What is to be shown. A pillar of height L is clamped at its base, carries a uniform lateral load, and is held at height a by a lattice that stops displacement but not rotation. For 0 < a < L its tip deflection vanishes at a single support height, fixed by

6(1 − a/L)² = (a/L)³, that is, a = (2 − ∛2)L = 0.740 L.

With a lower support the tip moves with the load, and with a higher one it moves against the load.

The signs. The height x runs from 0 at the base to L at the tip. The lateral deflection w(x) is positive in the direction of the load, and a prime means d/dx. The force R of the lattice on the pillar is positive against the load. The part below the lattice is called the span. The part above it is called the overhang and has length b = L − a. The tip deflection is δ = w(L).

The premises. The result holds under the following five conditions.

1. The unloaded pillar is straight, homogeneous and of constant cross-section. It is linearly elastic, with Young's modulus E along its axis. The load acts in a mirror plane of the pillar, which bends in that plane.

2. The pillar is an Euler–Bernoulli beam. Cross-sections stay plane and normal to the bent axis, and each axial fibre is in uniaxial stress. Slopes are small, so that the curvature is taken as w″ and moments are evaluated on the undeformed pillar. There is no axial force.

3. The load per unit length, q > 0, is the same over the whole height and does not depend on the deflection.

4. The base is clamped: w(0) = 0 and w′(0) = 0.

5. The lattice acts at the single height a. It imposes w(a) = 0 and exerts no couple.

Where the bending equation comes from. Let y be the distance from the centroid of a section, measured in the direction of the load. A section tilted by the slope w′ shifts its point y along the axis by −yw′. The axial strain is therefore −yw″ and the stress is σ = −Eyw″. This stress sums to zero axial force because ∫y dA = 0. Its moment, defined as M = −∫yσ dA, is

M = Bw″, with B = EI and I = ∫y² dA. (1)

B is the bending stiffness. Equilibrium of the part above the section makes M equal to the moment of the lateral forces on that part, with forces along the load counted positive.

Why statics leaves one unknown. There are three reactions: the force at the base, the couple at the base and R. The balances of lateral force and of moment supply two equations, so we carry R as an unknown until the deflection determines it. The load above height x has the moment ∫q(ξ − x) dξ, taken from ξ = x to L, which equals q(L − x)²/2. The lattice contributes to sections below it, with lever arm a − x. Hence

Bw″ = q(L − x)²/2 − R(a − x) for 0 ≤ x ≤ a, (2a)

Bw″ = q(L − x)²/2 for a ≤ x ≤ L. (2b)

The conditions of a free tip, M(L) = 0 and M′(L) = 0, are already contained in (2b).

What free rotation means. The lattice exerts no couple, but the pillar passes through it unbroken. Both forms of (2) give M(a) = qb²/2, so the overhang transmits a bending moment to the span. Since w″ is bounded, w and w′ are continuous at x = a. The discontinuity lies in M′, which drops by R on passing upward through the lattice.

The two integrations. Integrate (2a) from the base. Both constants of integration vanish by premise 4, and for 0 ≤ x ≤ a

Bw′ = qx(3L² − 3Lx + x²)/6 − Rx(2a − x)/2, (3)

Bw = qx²(6L² − 4Lx + x²)/24 − Rx²(3a − x)/6. (4)

The first term of (4) is the deflection of a pillar without a lattice. With R = 0 it applies over the whole height and gives the reference tip deflection

δ_free = qL⁴/(8B).

The force in the lattice. Put x = a in (4) and impose w(a) = 0:

qa²(6L² − 4La + a²)/24 = Ra³/3.

Solving for R gives

R = q(6L² − 4La + a²)/(8a). (5)

The bracket equals (2L − a)² + 2L², so R is positive and the lattice pushes against the load at every support height. B has dropped out because it divides both contributions to w(a).

The rotation at the lattice. Write θ = w′(a). Equation (3) with (5) gives

Bθ = qa(3L² − 3La + a²)/6 − qa(6L² − 4La + a²)/16 = qa(6L² − 12La + 5a²)/48.

The last bracket is 6(L − a)² − a², so

θ = qa(6b² − a²)/(48B). (6)

The two terms have separate origins. Setting b = 0 removes the overhang and leaves −qa³/(48B), which is thus the rotation caused by the load on the span. It is negative because the span bulges with the load and has to return to w = 0 at the lattice. The other term is the overhang moment qb²/2 multiplied by a/(4B), and it turns the section toward the load.

The tip as a sum of two motions. Let z = x − a be the height above the lattice. Equation (2b) becomes Bw″ = q(b − z)²/2, with w = 0 and w′ = θ at z = 0. Two integrations give

w = θz + qz²(6b² − 4bz + z²)/(24B). (7)

At z = b,

δ = θb + qb⁴/(8B). (8)

The first term is a rigid swing of the overhang about the lattice. The second is the bending of the overhang as a cantilever of length b, and it is positive. A cancellation therefore needs θ < 0.

Why a square is compared with a cube. Insert (6) in (8) and take out the common factor:

δ = qb(6ab² − a³ + 6b³)/(48B) = qb(6Lb² − a³)/(48B).

The second step uses a + b = L. Both terms in the bracket are cubes of a length, but one of them contains a factor L, which disappears on scaling. With s = a/L,

δ = [qL⁴/(48B)] (1 − s) g(s), where g(s) = 6(1 − s)² − s³. (9)

As s → 0 this tends to δ_free. The factor 1 − s gives a zero at s = 1, where the lattice holds the tip itself. For a support below the tip, δ = 0 requires g(s) = 0, which is the stated condition.

Solving the cubic. Expand g and complete the cube:

g(s) = 6 − 12s + 6s² − s³ = (2 − s)³ − 2.

A real number has one real cube root, so g has a single real zero,

s₀ = 2 − ∛2 = 0.74008. (10)

It lies between 0 and 1 because g(0) = 6 and g(1) = −1. Neither q nor B nor L appears in g. Within the premises, the same fraction s₀ therefore cancels the tip deflection for every load strength, modulus, cross-section and height.

The direction on either side. The function (2 − s)³ − 2 decreases as s rises, and the factors in front of it in (9) are positive for s < 1. Thus δ > 0 for 0 < s < s₀ and δ < 0 for s₀ < s < 1.

The rotation changes sign at a different height. By (6), θ = 0 at a = √6 b, that is, at

s₁ = √6/(1 + √6) = 0.710,

which is below s₀. Between s₁ and s₀ the overhang already leaves the lattice leaning against the load, but its own bending carries the tip back across the axis. Above s₀ the backward swing outweighs that bending.

How do the two motions of the tip add up as the lattice is raised? The plot shows δ and its two terms in (8) against s at fixed q, B and L, all divided by δ_free. The bending of the overhang stays positive below s = 1, while the swing turns negative at s₁ = 0.710, cancels the bending at s₀ = 0.740 and then keeps the tip displaced against the load until both terms vanish at s = 1.

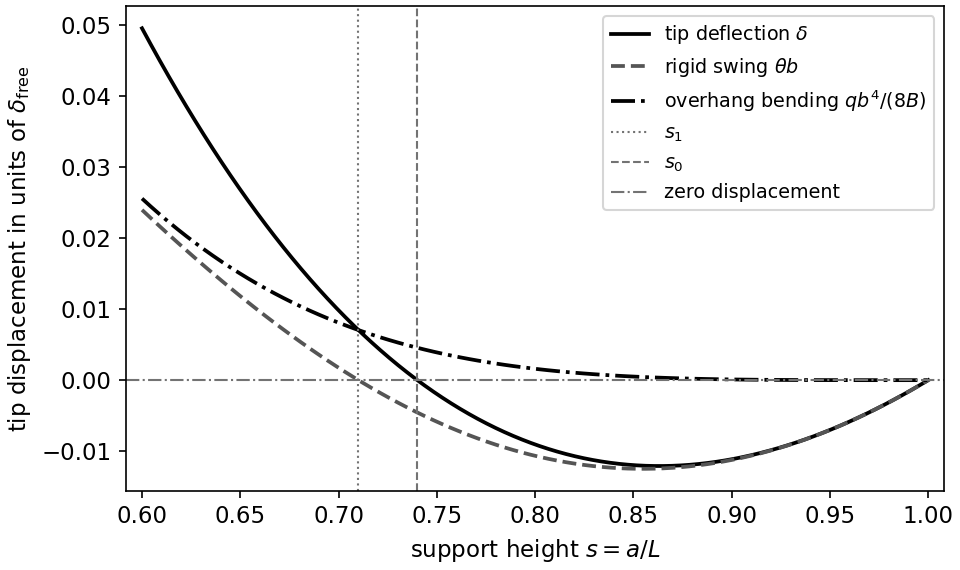

The overhang is still bent when δ = 0. At s = s₀, equation (8) gives θ = −qb³/(8B). Insert this in (7) and use v = (L − x)/b, which runs from 0 at the tip to 1 at the lattice:

w = −qb⁴ v(1 − v³)/(24B). (11)

Every point between the lattice and the tip is displaced against the load. The extreme lies at 4v³ = 1, where

w_min = −qb⁴/(32 ∛4 B) = −8.99 × 10⁻⁵ qL⁴/B. (12)

The span bends the other way. Expression (4) is x² times a quadratic in x, and one root of that quadratic is a. Call the other root c. Comparing the coefficients of x² gives qac/24 = qL²/4 − Ra/2, and with (5)

w = qx²(a − x)(c − x)/(24B), where c = 3(a² − 2b²)/(2a). (13)

The difference c − a = (a² − 6b²)/(2a) is positive whenever θ is negative. At s₀, therefore, w > 0 throughout 0 < x < a. Apart from the base, the stationary points of (13) satisfy 4x² − 3(a + c)x + 2ac = 0. By Rolle's theorem one lies between 0 and a and the other between a and c, so the maximum in the span is the smaller root:

x_max = [3(a + c) − √(9(a + c)² − 32ac)]/8. (14)

At s₀ this gives x_max = 0.391 L and w_max = 9.90 × 10⁻⁴ qL⁴/B. Since w_max exceeds |w_min|, it is the largest displacement anywhere on the pillar. It is smaller than δ_free by a factor of 126.

The effect of a misplaced lattice. Differentiate (9) with respect to a at fixed L. At s₀ the term containing g itself vanishes, while 1 − s₀ = ∛2 − 1 and dg/ds = −3∛4. Hence

dδ/da = −(2 − ∛4) qL³/(16B) = −0.0258 qL³/B. (15)

A small error in the support height thus produces a tip deflection of first order in that error.

Which modulus enters for a cubic crystal. Premise 2 calls for the modulus in uniaxial stress. Take a cube axis along the pillar, with axial strain ε and two equal transverse strains ε⊥. Zero transverse stress means C₁₂ε + (C₁₁ + C₁₂)ε⊥ = 0, and the axial stress is σ = C₁₁ε + 2C₁₂ε⊥. Eliminating ε⊥ gives

E = σ/ε = C₁₁ − 2C₁₂²/(C₁₁ + C₁₂). (16)

Numerical illustration. Take a TiN capacitor pillar of height L = 1000 nm with one SiN lattice. The lattice is modelled as the support of premise 5, so no property of SiN enters. We assume a solid circular single crystal, with one cube axis along the pillar and another along the load. The diameter d = 30 nm and the load q = 0.01 N/m are assumed parameters, and the results are those of this model.

The compiled values for rock-salt TiN are C₁₁ = 625 GPa and C₁₂ = 165 GPa (listed by Wang et al. 2016, temperature not stated). Equation (16) gives E = 556 GPa. For a circle I = πd⁴/64, so B = 2.21 × 10⁻²⁰ N m². Without a lattice the tip would move by δ_free = 56.5 nm.

By (10) the cancelling height is a = 740 nm, which leaves an overhang of b = 260 nm. By (5) the lattice then carries R = 6.06 × 10⁻⁹ N, or 60.6 percent of the total load qL. In (8) the swing contributes θb = −0.258 nm and the bending of the overhang contributes +0.258 nm, so the tip stays on the axis. The span bulges with the load by 0.448 nm at a height of 391 nm, and the overhang bows against it by up to 0.0406 nm. By (15), raising the lattice by 10 nm moves the tip, to first order, by 0.117 nm against the load.

For other lattice heights, equation (9) gives:

a = 600 nm: the tip moves 2.80 nm with the load.
a = 700 nm: the tip moves 0.557 nm with the load.
a = 800 nm: the tip moves 0.513 nm against the load.
a = 900 nm: the tip moves 0.630 nm against the load.